\section*{Efficiency--bandwidth invariant of accumulation phase shifters}

A silicon capacitor built into a waveguide shifts the phase of light by accumulating electrons on one side of a thin insulator and holes on the other. Two figures describe it: the product $V_\pi L$ of voltage and length for a phase shift of $\pi$, and the bandwidth $f_{3\mathrm{dB}}$. The problems below derive both and show that the insulator capacitance cancels from their ratio.

\subsection*{Conventions}

\begin{itemize}
\item The $x$ axis is normal to the insulator. The capacitor has width $w$ across the waveguide and length $L$ along it. The insulator has thickness $d$ and static relative permittivity $\varepsilon_i$; silicon has $\varepsilon_s$.
\item $V$ is the voltage of the p-type layer relative to the n-type layer, counted from flat band. Bias and signal together keep $V>0$, so both sides stay in accumulation.
\item $e>0$ is the elementary charge and $\lambda$ the vacuum wavelength. Phase shifts and index changes are quoted as magnitudes.
\item The access resistance of both silicon arms together is $R=R'/L$, with $R'$ in $\Omega\,$m. A longer device has more parallel paths and hence a smaller $R$.
\item At $f_{3\mathrm{dB}}$ the squared amplitude of the phase modulation is half its low-frequency value, at fixed drive amplitude.
\end{itemize}

\subsection*{Problem 1: charge stored per volt}

The accumulated charge has areal density $\sigma$ on each side, with opposite signs. Its depth profile keeps a fixed shape, with mean distance $z$ from the insulator on either side. Find the capacitance per area $C_A=\sigma/V$ and the areal carrier density $N_s$.

\textbf{Solution.} Let $s$ be the depth into one silicon layer and $\rho(s)$ the magnitude of the net charge density there. The field vanishes deep in the silicon, so Gauss's law gives
\begin{equation}
E(s)=\frac{1}{\varepsilon_0\varepsilon_s}\int_s^\infty \rho(s')\,ds' .
\end{equation}
The voltage across this layer is the integral of $E$ over $s$. Exchanging the order of integration, each charge element at depth $s'$ contributes over the interval from 0 to $s'$:
\begin{equation}
\int_0^\infty E\,ds=\frac{1}{\varepsilon_0\varepsilon_s}\int_0^\infty s'\rho(s')\,ds'
=\frac{\sigma z}{\varepsilon_0\varepsilon_s}.
\end{equation}
The insulator holds no charge. Its field is $\sigma/(\varepsilon_0\varepsilon_i)$, and its voltage is $\sigma d/(\varepsilon_0\varepsilon_i)$. Adding the insulator and the two silicon layers gives
\begin{equation}
V=\frac{\sigma}{\varepsilon_0}\left(\frac{d}{\varepsilon_i}+\frac{2z}{\varepsilon_s}\right),
\qquad
C_A=\frac{\varepsilon_0}{d/\varepsilon_i+2z/\varepsilon_s}.
\end{equation}
Each carrier has charge of magnitude $e$, so each side holds
\begin{equation}
N_s=\frac{C_A V}{e}.
\end{equation}
The fixed profile makes $C_A$ independent of $V$. The same relation therefore holds for voltage changes: $\Delta N_s=C_A\Delta V/e$.

For numbers, take an oxide with assumed $\varepsilon_i=$ 3.9 and an assumed mean depth $z=$ 1 nm. For silicon, $\varepsilon_s=$ 11.7 at 300 K (compiled value, Ioffe Institute). An oxide of 3 nm then stores 5.88 × 10¹² cm$^{-2}$ carriers per side for one volt. An oxide of 15 nm stores 1.38 × 10¹² cm$^{-2}$.

\subsection*{Problem 2: from charge to $V_\pi L$}

Let the local index fall linearly with carrier density, by $A_e$ per electron density and $A_h$ per hole density. Both coefficients are positive and have the unit of volume. The optical mode responds to a small index change $\delta n(x)$, uniform over $w$, as
\begin{equation}
\delta n_{\mathrm{eff}}=\int g(x)\,\delta n(x)\,dx .
\end{equation}
The weight $g$ has the unit of inverse length and includes the integration across $w$. Let $u$ be its value in the silicon at the insulator, equal on both sides. Replace $g$ by $u$ throughout the accumulation layers and find $V_\pi L$.

\textbf{Solution.} On the electron side the depth integral of the density is $N_s$, so this side contributes $uA_eN_s$. The hole side contributes $uA_hN_s$. Both carriers lower the index, so the magnitudes add:
\begin{equation}
|\delta n_{\mathrm{eff}}|=u(A_e+A_h)N_s=\frac{u(A_e+A_h)C_AV}{e}.
\end{equation}
Over the length $L$ the phase changes by
\begin{equation}
|\Delta\varphi|=\frac{2\pi}{\lambda}\,|\delta n_{\mathrm{eff}}|\,L
=\frac{2\pi u(A_e+A_h)C_A}{\lambda e}\,VL .
\end{equation}
Setting this to $\pi$ gives
\begin{equation}
V_\pi L=\frac{\lambda e}{2u(A_e+A_h)C_A}.
\end{equation}
A small $V_\pi L$ means an efficient shifter. At fixed $u$, doubling $C_A$ halves $V_\pi L$, because each volt then brings in twice the charge. Since the charge is linear in voltage, $V_\pi$ is also the voltage change that moves the phase by $\pi$ from any starting bias in accumulation.

\subsection*{Problem 3: bandwidth}

A voltage source of zero internal impedance drives the capacitor through $R$. The voltage is uniform along $L$, and the capacitance is $C=C_AwL$. Find $f_{3\mathrm{dB}}$.

\textbf{Solution.} The resistor and the capacitor form a voltage divider. At frequency $f$ the ratio of capacitor voltage to drive voltage is
\begin{equation}
H(f)=\frac{1}{1+2\pi i fRC}.
\end{equation}
The phase shift follows the capacitor voltage linearly, so its amplitude carries the same factor. The condition $|H|^2=1/2$ requires $2\pi fRC=1$. The time constant is
\begin{equation}
RC=\frac{R'}{L}\,C_AwL=R'wC_A ,
\end{equation}
in which the length has cancelled. Hence
\begin{equation}
f_{3\mathrm{dB}}=\frac{1}{2\pi R'wC_A}.
\end{equation}
Doubling $C_A$ halves the bandwidth: the same access path must deliver twice the charge.

\subsection*{Problem 4: the invariant}

Combine Problems 2 and 3. Which design changes leave the ratio $f_{3\mathrm{dB}}/(V_\pi L)$ fixed?

\textbf{Solution.} Divide the two results:
\begin{equation}
\frac{f_{3\mathrm{dB}}}{V_\pi L}
=\frac{1}{2\pi R'wC_A}\cdot\frac{2u(A_e+A_h)C_A}{\lambda e}
=\frac{u(A_e+A_h)}{\pi\lambda e\,wR'} .
\end{equation}
The capacitance per area has cancelled, and with it $d$, $\varepsilon_i$, $\varepsilon_s$ and $z$ as electrical quantities. Three consequences follow.

\begin{enumerate}
\item \emph{Thickness and permittivity trade speed for efficiency.} A thicker insulator, or one of lower static permittivity, lowers $C_A$. Bandwidth and $V_\pi L$ then rise by the same factor, provided that $u$, $w$, $R'$ and the carrier coefficients stay the same.
\item \emph{The accumulation layers do not spoil the cancellation.} Their voltage drop reduces $C_A$, which enters both figures in the same way.
\item \emph{The ratio improves through other quantities.} Halving $R'$ at fixed $w$ and $u$ doubles it. Narrowing the capacitor helps if the product $wR'$ falls by a larger factor than $u$ does.
\end{enumerate}

If two designs share $\lambda$, $A_e+A_h$, $w$ and $R'$, their ratios compare as their optical weights:
\begin{equation}
\frac{(f_{3\mathrm{dB}}/V_\pi L)_2}{(f_{3\mathrm{dB}}/V_\pi L)_1}=\frac{u_2}{u_1}.
\end{equation}
The insulator can thus still act on the ratio optically, by reshaping the mode. The next two problems calculate this effect.

\subsection*{Problem 5: the mode around the insulator}

Model the waveguide as a symmetric stack: an oxide film of thickness $d$ centred at $x=0$, a silicon layer of thickness $h$ on each side, and oxide cladding beyond. The refractive indices are $n_s$ for silicon and $n_o$ for all oxide. The electric field is parallel to the layers. Its intensity is uniform over $w$ and lies wholly within that width. Find the fundamental even mode.

\textbf{Solution.} With $k_0=2\pi/\lambda$, the field obeys
\begin{equation}
E''+k_0^2n^2(x)E=k_0^2n_{\mathrm{eff}}^2E .
\end{equation}
Define
\begin{equation}
\kappa=k_0\sqrt{n_s^2-n_{\mathrm{eff}}^2},\qquad
\gamma=k_0\sqrt{n_{\mathrm{eff}}^2-n_o^2}.
\end{equation}
For $x>0$, let $s=x-d/2$ be the distance from the film's face. The even solution is
\begin{equation}
E=\begin{cases}
\cos\phi\,\dfrac{\cosh\gamma x}{\cosh(\gamma d/2)}, & 0<x<d/2,\\
\cos(\kappa s-\phi), & 0<s<h,\\
\cos(\kappa h-\phi)\,e^{-\gamma(s-h)}, & s>h .
\end{cases}
\end{equation}
The field is continuous as written. For this polarization its slope is continuous too. Equating $E'/E$ at the film's face and at the outer face gives
\begin{equation}
\kappa\tan\phi=\gamma T,\qquad
\kappa\tan(\kappa h-\phi)=\gamma,\qquad
T=\tanh\frac{\gamma d}{2}.
\end{equation}
On the lowest branch these combine to
\begin{equation}
\kappa h=\arctan\frac{\gamma}{\kappa}+\arctan\frac{\gamma T}{\kappa}.
\end{equation}
As $n_{\mathrm{eff}}$ rises from $n_o$ to $n_s$, the left side falls from a positive value to zero, while the right side rises from zero. There is therefore one root on this branch.

Take $\lambda=$ 1550 nm and $h=$ 110 nm, with assumed indices $n_s=$ 3.5 and $n_o=$ 1.45. The root is $n_{\mathrm{eff}}=$ 2.86 for a film of 3 nm and 2.80 for one of 15 nm.

\subsection*{Problem 6: the optical weight}

Derive $g(x)$ for this stack and find $u$ at the film's faces.

\textbf{Solution.} Change the index by a small $\delta n(x)$. To first order, the mode equation becomes
\begin{equation}
\delta E''+k_0^2(n^2-n_{\mathrm{eff}}^2)\delta E
+2k_0^2(n\,\delta n-n_{\mathrm{eff}}\delta n_{\mathrm{eff}})E=0 .
\end{equation}
Multiply by $E$ and integrate over $x$. Two integrations by parts move the derivatives from $\delta E$ to $E$; the boundary terms vanish because the fields decay. The terms in $\delta E$ then cancel by the unperturbed mode equation, leaving
\begin{equation}
\delta n_{\mathrm{eff}}=\frac{\int n\,\delta n\,E^2dx}{n_{\mathrm{eff}}\int E^2dx},
\qquad
g(x)=\frac{n(x)E^2(x)}{n_{\mathrm{eff}}\int E^2dx}.
\end{equation}
At the silicon face of the film, $E=\cos\phi$ and $n=n_s$. Call the full integral $J=\int E^2dx$. Integrating the three pieces over both halves gives
\begin{equation}
\begin{aligned}
J={}&\frac{\cos^2\phi}{\cosh^2(\gamma d/2)}\left(\frac d2+\frac{\sinh\gamma d}{2\gamma}\right)+h\\
&+\frac{\sin2(\kappa h-\phi)+\sin2\phi}{2\kappa}
+\frac{\cos^2(\kappa h-\phi)}{\gamma}.
\end{aligned}
\end{equation}
The outer matching condition gives
\begin{equation}
\cos^2(\kappa h-\phi)=\frac{\kappa^2}{\kappa^2+\gamma^2},\qquad
\sin2(\kappa h-\phi)=\frac{2\kappa\gamma}{\kappa^2+\gamma^2}.
\end{equation}
The two terms containing $\kappa h-\phi$ therefore add to $1/\gamma$. At the film, use $\sin2\phi=2\cos^2\phi\,\gamma T/\kappa$ and $1/\cosh^2(\gamma d/2)=1-T^2$. Then
\begin{equation}
J=h+\frac1\gamma+\cos^2\phi\left[\frac d2(1-T^2)+\frac T\gamma+\frac{\gamma T}{\kappa^2}\right],
\qquad
u=\frac{n_s\cos^2\phi}{n_{\mathrm{eff}}J}.
\end{equation}
For $d\to0$ this reduces to $u=n_s/[n_{\mathrm{eff}}(h+1/\gamma)]$. The inverse weight $1/u$ is a length: the sheet of carriers acts on the mode as if its index change were spread over that thickness with unit total weight. In the model, $1/u$ is 176 nm for the film of 3 nm and 191 nm for that of 15 nm. The thicker film gives the smaller weight.

\subsection*{Problem 7: oxide from 3 to 15 nm}

Apply the result to the silicon capacitor with the oxide and optical stack above. The width is $w=$ 400 nm. Assumed values are $R'=$ 0.002 $\Omega\,$m, $A_e=$ 10⁻²¹ cm$^3$ and $A_h=$ 2 × 10⁻²¹ cm$^3$. Keep these fixed while $d$ varies.

(a) Tabulate bandwidth, efficiency and their ratio.

(b) Find how far the ratio moves over the whole range.

(c) Choose $d$ for a bandwidth of 40 GHz.

\textbf{Solution.} (a) For each thickness, Problem 1 gives $C_A$, Problem 5 gives $n_{\mathrm{eff}}$ and Problem 6 gives $u$. Problems 2 and 3 then supply the two figures. All entries are results of the model.

\begin{center}
\begin{tabular}{ccccc}
$d$ & $1/u$ & $f_{3\mathrm{dB}}$ & $V_\pi L$ & $f_{3\mathrm{dB}}/(V_\pi L)$\\
(nm) & (nm) & (GHz) & (V\,cm) & (GHz/(V\,cm))\\
\hline
3 & 176 & 21.1 & 0.0773 & 273\\
6 & 180 & 38.4 & 0.144 & 267\\
10 & 185 & 61.5 & 0.237 & 260\\
15 & 191 & 90.3 & 0.359 & 251
\end{tabular}
\end{center}

(b) From the thinnest to the thickest oxide, the bandwidth grows by a factor of 4.27 and $V_\pi L$ by a factor of 4.65. With a fixed weight the two factors would be equal and the ratio would stay constant. The calculated weight makes the ratio fall by 8.10\,\%. This whole change comes from $u$, because $C_A$ cancels at every thickness.

The plot below shows the bandwidth against $V_\pi L$ for the four oxides of the table, which run from 3 nm at the lower left to 15 nm at the upper right, with $w=$ 400 nm, $R'=$ 0.002 $\Omega\,$m and the carrier coefficients held fixed. The straight line keeps the optical weight $u_1$ of the 3 nm film, and so its ratio $f_{3\mathrm{dB}}/(V_\pi L)$. The points follow this line closely but drop further below it as the oxide thickens, by 8.10\,\% at 15 nm.

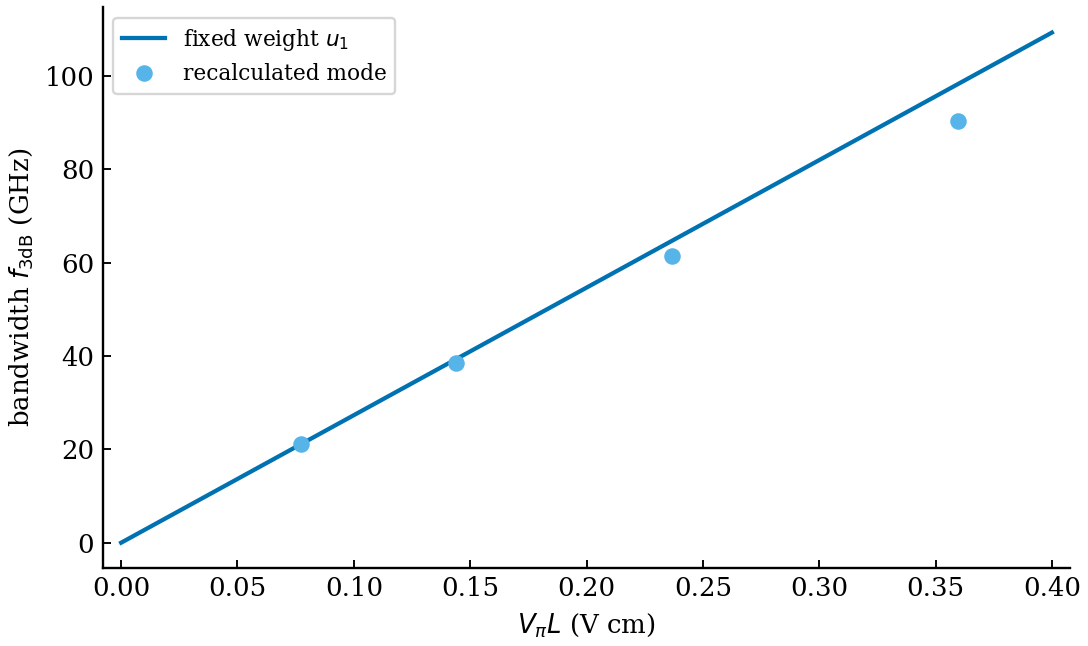

(c) The bandwidth formula fixes the capacitance, and Problem 1 converts it to a thickness:
\begin{equation}
C_A=\frac{1}{2\pi f_{3\mathrm{dB}}wR'},\qquad
d=\varepsilon_i\left(\frac{\varepsilon_0}{C_A}-\frac{2z}{\varepsilon_s}\right).
\end{equation}
For 40 GHz this gives $d=$ 6.28 nm, which lies inside the range. There are two ways to obtain the efficiency.

\begin{itemize}
\item Keep the ratio from the 3 nm row and divide the target bandwidth by it. This gives $V_\pi L=$ 0.146 V\,cm.
\item Recalculate the mode for the new thickness. This gives $V_\pi L=$ 0.150 V\,cm.
\end{itemize}

The second value is larger by the factor $u_1/u_d=$ 1.024, where $u_1$ belongs to the 3 nm film and $u_d$ to the chosen one. To reach a lower $V_\pi L$ at this same bandwidth, the quantity $u(A_e+A_h)/(\lambda wR')$ has to rise. For example, halving $R'$ and doubling $C_A$ keeps the bandwidth and, at fixed $u$, halves $V_\pi L$.